# Where does trench width variation come from?

A trench width $y$ is measured after etch at $n$ sites in each of $m$ fields, on each of $w$ wafers, in each of $a$ lots. All these counts are at least 2, and they are the same in every branch of the design. The model is

$$y_{lwfs}=\mu+L_l+W_{lw}+F_{lwf}+S_{lwfs}.$$

The indices name the lot, wafer, field and site. The four random effects have mean zero, are mutually uncorrelated and have variances $V_l,V_w,V_f,V_s$. In particular, no pattern is shared by fields or sites at equal positions. A bar denotes an average over the indices that are dropped, and $E$ denotes expectation.

At each **Predict**, stop and write down an answer before reading on.

## Problem 1: The spread within one group

Let $x_1,\dots,x_k$ be uncorrelated, with common mean and common variance $V$. Find $E\sum_i(x_i-\bar x)^2$.

**Predict:** is the answer $kV$, or less?

### Solution

Subtracting the common mean from every $x_i$ leaves the deviations unchanged, so take that mean as zero. Then

$$E\sum_i(x_i-\bar x)^2=\sum_iE x_i^2-kE\bar x^2=kV-k\frac{V}{k}=(k-1)V.$$

The answer is less than $kV$ by one $V$, because the group mean follows the data. Dividing by $k-1$ gives an unbiased estimate of $V$. With several groups of this kind, add their sums of squares and divide by the sum of their $k-1$ values. A shift common to one whole group cancels.

## Problem 2: Sites and fields

Define the site and field mean squares

$$M_s=\frac{\sum(y_{lwfs}-\bar y_{lwf})^2}{awm(n-1)},\qquad
M_f=\frac{n\sum(\bar y_{lwf}-\bar y_{lw})^2}{aw(m-1)}.$$

The first sum runs over all sites and the second over all fields. Find their expectations.

**Predict:** does $M_f$ measure field variance alone?

### Solution

Within a field, $\mu+L_l+W_{lw}+F_{lwf}$ is a common shift. Problem 1 therefore gives $E M_s=V_s$.

Within a wafer, the field means differ through $F_{lwf}+\bar S_{lwf}$, whose variance is $V_f+V_s/n$. Problem 1 applies to these means, and the factor $n$ in $M_f$ gives

$$E M_f=n\left(V_f+\frac{V_s}{n}\right)=V_s+nV_f.$$

So $M_f$ also carries site variance, which survives averaging over $n$ sites.

## Problem 3: Wafers and lots

Continue upwards with

$$M_w=\frac{nm\sum(\bar y_{lw}-\bar y_l)^2}{a(w-1)},\qquad
M_l=\frac{nmw\sum(\bar y_l-\bar y)^2}{a-1},$$

where the sums run over all wafers and all lots.

**Predict:** which multiplier will stand before $V_l$ in $E M_l$?

### Solution

A wafer mean differs from others in its lot through one wafer effect, an average of $m$ field effects and an average of $nm$ site effects. The variance of this combination is $V_w+V_f/m+V_s/(nm)$. Multiplication by $nm$ gives

$$E M_w=V_s+nV_f+nmV_w.$$

A lot mean has variance $V_l+V_w/w+V_f/(mw)+V_s/(nmw)$. Multiplication by $nmw$ gives

$$E M_l=V_s+nV_f+nmV_w+nmwV_l.$$

Each multiplier is the number of measured sites that share one value of the effect. For a lot this is $nmw$.

## Problem 4: Climb back down

Construct unbiased estimates of the four variances.

**Predict:** is a difference of neighbouring mean squares already a variance component?

### Solution

Each expectation contains the whole expectation one level below it. Subtraction leaves one component times its multiplier, so a division must follow:

$$\hat V_s=M_s,\quad \hat V_f=\frac{M_f-M_s}{n},\quad
\hat V_w=\frac{M_w-M_f}{nm},\quad \hat V_l=\frac{M_l-M_w}{nmw}.$$

Expectation is linear, so all four estimates are unbiased. An estimate is negative whenever the upper mean square falls below the lower one. Replacing negative values by zero raises the expectation if they have nonzero probability, and the estimate is then no longer unbiased.

## Problem 5: Several chambers serve every lot

Now let $K\ge2$ etch chambers process the wafers. Each lot sends $w/K$ wafers to each chamber, with wafers assigned at random. Chamber $k$ adds a fixed offset $c_k$ to every trench width on its wafers, the same in every lot. The mean offset is absorbed in $\mu$, so $\sum_kc_k=0$. Define $V_c=\sum_kc_k^2/K$. The variance $V_w$ now describes wafer effects other than these offsets.

**Predict:** the offsets enlarge $M_w$. Do they enlarge $M_l$ too?

### Solution

Write $\theta=V_s+nV_f+nmV_w$. Random assignment is independent of the wafer effects, so these keep mean zero within each chamber.

*Lots.* Every lot uses all chambers equally, so the offsets cancel in each lot mean. Hence $E M_l=\theta+nmwV_l$, as before.

*Wafers.* Within one lot the squared offsets sum to $wV_c$. Their cross terms with the random effects have expectation zero, so

$$E M_w=\theta+\frac{nmw}{w-1}V_c.$$

The lot estimate of Problem 4 now has expectation $V_l-V_c/(w-1)$. It is too low if the chambers differ.

*Repair.* Separate the chambers from the wafers. Each chamber mean $\bar y_k$ averages $aw/K$ wafers, and the lot effects enter all chamber means equally. Define

$$M_c=\frac{nm(aw/K)\sum_k(\bar y_k-\bar y)^2}{K-1}.$$

The random part of $\bar y_k$ that differs between chambers has variance $\theta/(nmaw/K)$. Problem 1 and the squared offsets give

$$E M_c=\theta+\frac{nmaw}{K-1}V_c.$$

Next remove the chamber sum of squares from the wafer sum of squares:

$$M_r=\frac{a(w-1)M_w-(K-1)M_c}{a(w-1)-(K-1)}.$$

In the expectation of the numerator the two terms $nmawV_c$ cancel, which leaves $[a(w-1)-(K-1)]\theta$. Therefore $E M_r=\theta$, and the unbiased estimates are

$$\hat V_w=\frac{M_r-M_f}{nm},\quad
\hat V_l=\frac{M_l-M_r}{nmw},\quad
\hat V_c=\frac{(K-1)(M_c-M_r)}{nmaw}.$$

The site and field estimates are unchanged, because an offset common to a wafer cancels in $M_s$ and $M_f$.

## Problem 6: The metal trench budget

An exercise data set has 12 lots, 6 wafers per lot, 5 fields per wafer and 4 sites per field. Each lot is divided equally and at random among 3 chambers. The premises of Problem 5 hold. The mean squares of the metal trench width after etch are:

| Source | Degrees of freedom | Mean square (nm²) |
|---|---:|---:|
| Lots, $M_l$ | 11 | 28.6 |
| Chambers, $M_c$ | 2 | 190 |
| Wafers after chamber removal, $M_r$ | 58 | 4.30 |
| Fields, $M_f$ | 288 | 1.82 |
| Sites, $M_s$ | 1080 | 0.66 |

Find the variance budget, and the error made if the chambers are ignored.

**Predict:** the chamber mean square is the largest. Is the chamber component the largest too?

### Solution

The multipliers are $n$ = 4, $nm$ = 20 and $nmw$ = 120. For the lots, for example,

$\hat V_l$ = (28.6 − 4.30) / 120 nm² = 0.203 nm².

For a trench from a random lot, wafer, field and site, with each chamber equally likely, the total variance is $V_s+V_f+V_w+V_c+V_l$. The estimated budget is:

| Component | Variance (nm²) | Share of total (%) |
|---|---:|---:|
| Site | 0.660 | 43.0 |
| Field | 0.290 | 18.9 |
| Chamber | 0.258 | 16.8 |
| Lot | 0.203 | 13.2 |
| Wafer | 0.124 | 8.08 |
| Total | 1.53 | 100 |

The site component is the largest, although its mean square is the smallest. Mean squares carry multipliers, so their order need not be the order of the components.

**Predict:** if the chambers are ignored, which way do the wafer and lot estimates move?

Recombining the chamber and wafer sums of squares gives $M_w$ = 10.5 nm². The formulas of Problem 4 then yield a wafer variance of 0.433 nm², which is too high because it absorbs the chamber offsets. They yield a lot variance of 0.151 nm², lower than the repaired estimate by $\hat V_c/(w-1)$ = 0.0516 nm².

$\hat V_c$, the estimated chamber variance, is varied in the plot, while the design and the mean squares $M_l$ = 28.6 nm², $M_r$ = 4.30 nm² and $M_f$ = 1.82 nm² stay fixed. With the chambers ignored, the wafer estimate rises and the lot estimate falls, each starting from its repaired value. They cross at $\hat V_c$ = 0.0561 nm², well below the value from the exercise data, so ignoring the chambers here reverses the order of wafer and lot.

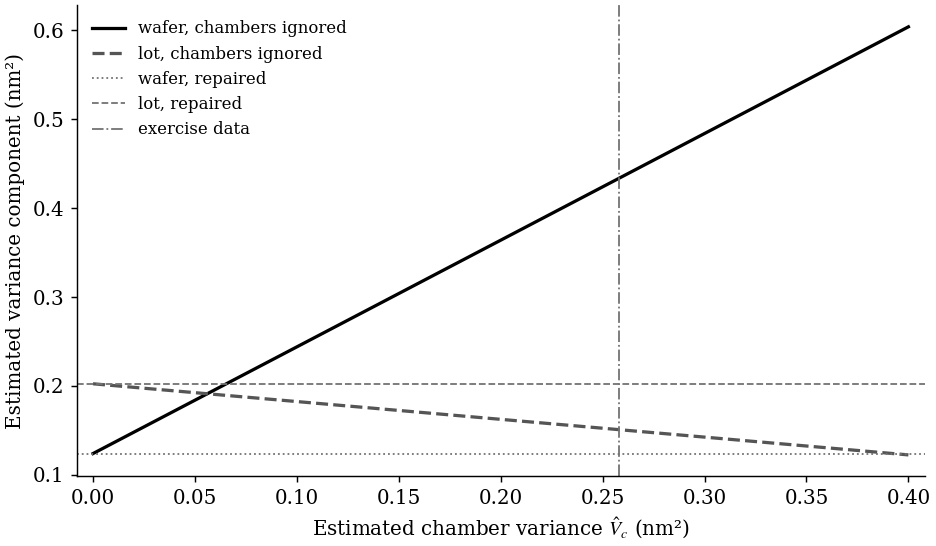

The square root of the estimated total variance is 1.24 nm. Setting all chamber offsets equal, with the other components unchanged, removes $V_c$ from the total and lowers this estimated standard deviation to 1.13 nm.